\section*{The H$_2$ exchange integral at 6 bohr: predicting its response}

\subsection*{Question}

Two fixed protons, $R=6$ bohr apart, carry the 1s orbitals $a=(\zeta^3/\pi)^{1/2}e^{-\zeta r_a}$ and $b=(\zeta^3/\pi)^{1/2}e^{-\zeta r_b}$ with the common exponent $\zeta=1$. Our formulas use atomic units and $w=\zeta R$. In chemists' notation the exchange integral is
\begin{equation}
K=(ab|ab)=\iint \frac{a(1)b(1)\,a(2)b(2)}{r_{12}}\,d\tau_1\,d\tau_2 .
\end{equation}
How do $K$ and the error of its Mulliken approximation respond when (A) the bond is stretched to 7 bohr, (B) the exponent is raised to 1.1, (C) all lengths are divided by 1.2, or (D) the bond is shortened to 3 bohr?

\subsection*{The two formulas}

With $\xi=(r_a+r_b)/R$, $\eta=(r_a-r_b)/R$ and the azimuth $\phi$,
\begin{equation}
ab\,d\tau=\frac{w^3}{8\pi}e^{-w\xi}(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi ,
\end{equation}
which integrates to the overlap $S=e^{-w}(1+w+w^2/3)$. This density is independent of $\phi$, so we need the azimuthal average of Neumann's expansion,
\begin{equation}
\left\langle\frac{1}{r_{12}}\right\rangle=\frac{2}{R}\sum_{l=0}^{\infty}(2l+1)P_l(\xi_<)Q_l(\xi_>)P_l(\eta_1)P_l(\eta_2).
\end{equation}
Here $P_l$ and $Q_l$ are Legendre functions of the first and second kind, and $\xi_<$, $\xi_>$ are the smaller and larger of $\xi_1,\xi_2$. Since $\xi^2-\eta^2=\frac23[P_2(\xi)-P_2(\eta)]$, orthogonality removes every term except $l=0$ and $l=2$, whose $\eta$ integrals are $\frac43P_2(\xi)$ and $-\frac{4}{15}$. Writing $x=\xi_>$ and counting both orderings of the electrons,
\begin{equation}
K=\frac49\zeta w^5\int_1^\infty e^{-wx}\left[P_2Q_0+\frac15Q_2\right]G\,dx,
\qquad G(x)=\int_1^x e^{-wy}P_2(y)\,dy .
\end{equation}
Insert $Q_0=\frac12\ln[(x+1)/(x-1)]$ and $Q_2=P_2Q_0-3x/2$, and integrate the $Q_0$ term by parts:
\begin{equation}
K=\frac{2}{15}\zeta w^5\int_1^\infty\left[\frac{2G^2}{x^2-1}-xe^{-wx}G\right]dx .
\end{equation}
Partial fractions and term-by-term integration give Sugiura's result,
\begin{equation}\label{eq:sugiura}
\begin{split}
K=\frac{\zeta}{5}\Big\{&-e^{-2w}\Big(-\frac{25}{8}+\frac{23w}{4}+3w^2+\frac{w^3}{3}\Big)\\
&+\frac6w\Big[S^2(\gamma+\ln w)-2S\bar S\,\mathrm{Ei}(-2w)+\bar S^2\,\mathrm{Ei}(-4w)\Big]\Big\},
\end{split}
\end{equation}
where $\bar S=e^{w}(1-w+w^2/3)$, $\gamma$ is Euler's constant and $\mathrm{Ei}(-z)=-\int_z^\infty e^{-t}\,dt/t$.

The Mulliken approximation replaces $ab$ by $\frac12S(a^2+b^2)$, which has the same total charge. Integrating $b^2$ over the potential of $a^2$ gives $(aa|bb)=\zeta j(w)$, and its limit at $w=0$ gives $(aa|aa)=5\zeta/8$. Hence
\begin{equation}\label{eq:mulliken}
\begin{aligned}
K_{\mathrm M}&=\zeta S^2m(w),\qquad m=\frac{5}{16}+\frac{j}{2},\\
j&=\frac1w-e^{-2w}\left(\frac1w+\frac{11}{8}+\frac{3w}{4}+\frac{w^2}{6}\right).
\end{aligned}
\end{equation}
In the starting case, marked by subscript 0, $K_0=22.2$ meV and the Mulliken value is 23.9 meV. The ratio $\rho=K_{\mathrm M}/K$ is $\rho_0=1.078$, an overestimate.

\subsection*{Prediction by reasoning}

Write $K=\zeta S^2u(w)$, so that $\rho=m/u$. The factor $\zeta u$ is the Coulomb repulsion between two copies of the unit charge cloud $ab/S$. This cloud has constant density along the line between the nuclei, so stretching spreads it out. For large $w$, $\mathrm{Ei}(-z)\sim-e^{-z}/z$ turns Eq.~\eqref{eq:sugiura} into
\begin{equation}\label{eq:large}
u=\frac{6}{5w}\left(\ln w+\gamma-\frac12\right)+O(w^{-2}).
\end{equation}
Mulliken's cloud stays on the nuclei, and $m$ keeps its one-centre part $5/16$.

We estimate logarithmic slopes using the leading term of Eq.~\eqref{eq:large} and $j\approx1/w$:
\begin{equation}
\begin{aligned}
s&=\frac{d\ln S^2}{d\ln w}=-\frac{2w^2(1+w)}{w^2+3w+3},\\
p&=\frac{d\ln u}{d\ln w}\approx-1+\frac{1}{\ln w+\gamma-1/2},\\
q&=\frac{d\ln m}{d\ln w}\approx-\frac{1}{1+5w/8}.
\end{aligned}
\end{equation}
At $w_0=6$ they are $s=-8.84$, $p=-0.465$ and $q=-0.211$. The overlap thus dominates the response of $K$, but it cancels from $\rho$, which rises with $w$ because $q>p$. Linearising the logarithms of $S^2$, $u$ and $m$ in $\epsilon=(w-w_0)/w_0$ gives
\begin{equation}\label{eq:estimate}
\frac{K}{K_0}\approx\frac{\zeta}{\zeta_0}e^{(s+p)\epsilon},\qquad
\rho\approx\rho_0\,e^{(q-p)\epsilon}.
\end{equation}

\paragraph{A. Longer bond.} The overlap shrinks and the cloud lengthens. Both lower $K$, by an estimated factor of 0.21. Mulliken's cloud loses a smaller fraction of its repulsion, so $\rho$ should rise to 1.13.

\paragraph{B. Tighter orbitals.} The prefactor $\zeta$ raises $K$, while the loss of overlap lowers it. The net slope $d\ln K/d\ln\zeta=1+s+p\approx-8.3$ is negative, so we expect a factor of 0.43, with $\rho$ rising to 1.11.

\paragraph{C. Uniform compression.} Now $R=5$ bohr and $\zeta=1.20$, leaving $w$ unchanged. Both integrals grow by the factor 1.2, and $\rho$ stays fixed.

\paragraph{D. Shorter bond.} The overlap grows, and $K$ should increase by a factor near 105. Equation~\eqref{eq:estimate} puts $\rho=1$ at $R=4.2$ bohr, so at 3 bohr the Mulliken error should have changed sign.

\subsection*{Check by calculation}

The estimates below come from Eq.~\eqref{eq:estimate}, the calculated values from Eqs.~\eqref{eq:sugiura} and \eqref{eq:mulliken}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $K$ (meV) & $K/K_0$ est. & $K/K_0$ calc. & $\rho$ est. & $\rho$ calc.\\
\hline
A & 4.561 & 0.212 & 0.206 & 1.125 & 1.128\\
B & 9.500 & 0.434 & 0.429 & 1.106 & 1.108\\
C & 26.58 & 1.20 & 1.20 & 1.078 & 1.078\\
D & 1592 & 105 & 71.9 & 0.950 & 0.981\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and in A and B the estimates of $K$ are within 5 percent. In A, B and D they are too high, most strongly for the large step D. This agrees with the curvature of the overlap,
\begin{equation}
\frac{d^2\ln S}{dw^2}=-\frac{2w^2+6w+3}{(w^2+3w+3)^2}<0 ,
\end{equation}
which places the tangent to $\ln S$ above the curve on both sides of $w_0$.

Solving $m=u$ between case D and the starting case locates the sign change of the Mulliken error at $R=4.00$ bohr. On stretching (A), the absolute error falls from 1.74 to 0.583 meV while the relative error grows. As $w\to\infty$ at fixed $\zeta$, both integrals vanish, but Eq.~\eqref{eq:large} and $m\to5/16$ give
\begin{equation}
\rho\sim\frac{25\,w}{96\,(\ln w+\gamma-1/2)},
\end{equation}
so the relative error increases without bound.

How far from the starting case can the linearised estimate of the Mulliken error be trusted? The plot compares the calculated ratio $\rho=m/u$, which depends on $w=\zeta R$ alone, with the estimate of Eq.~\eqref{eq:estimate} taken about $w_0=6$. The two stay close through cases A and B and down to the sign change at $w=4.00$, but at smaller $w$ the estimate keeps falling, whereas the calculated ratio passes through a shallow minimum and turns back towards 1.

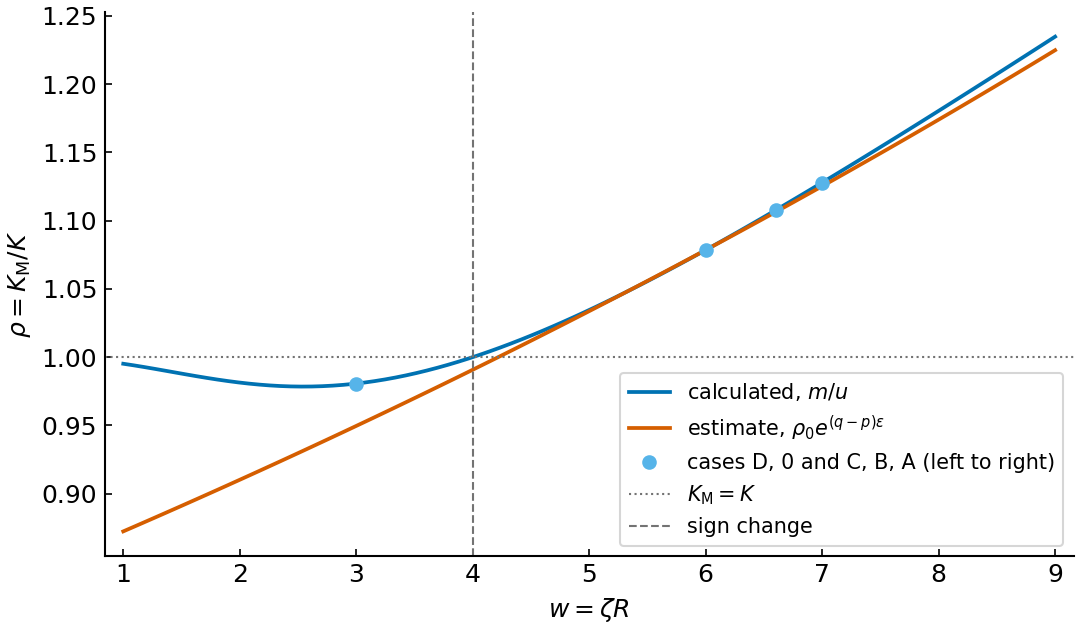

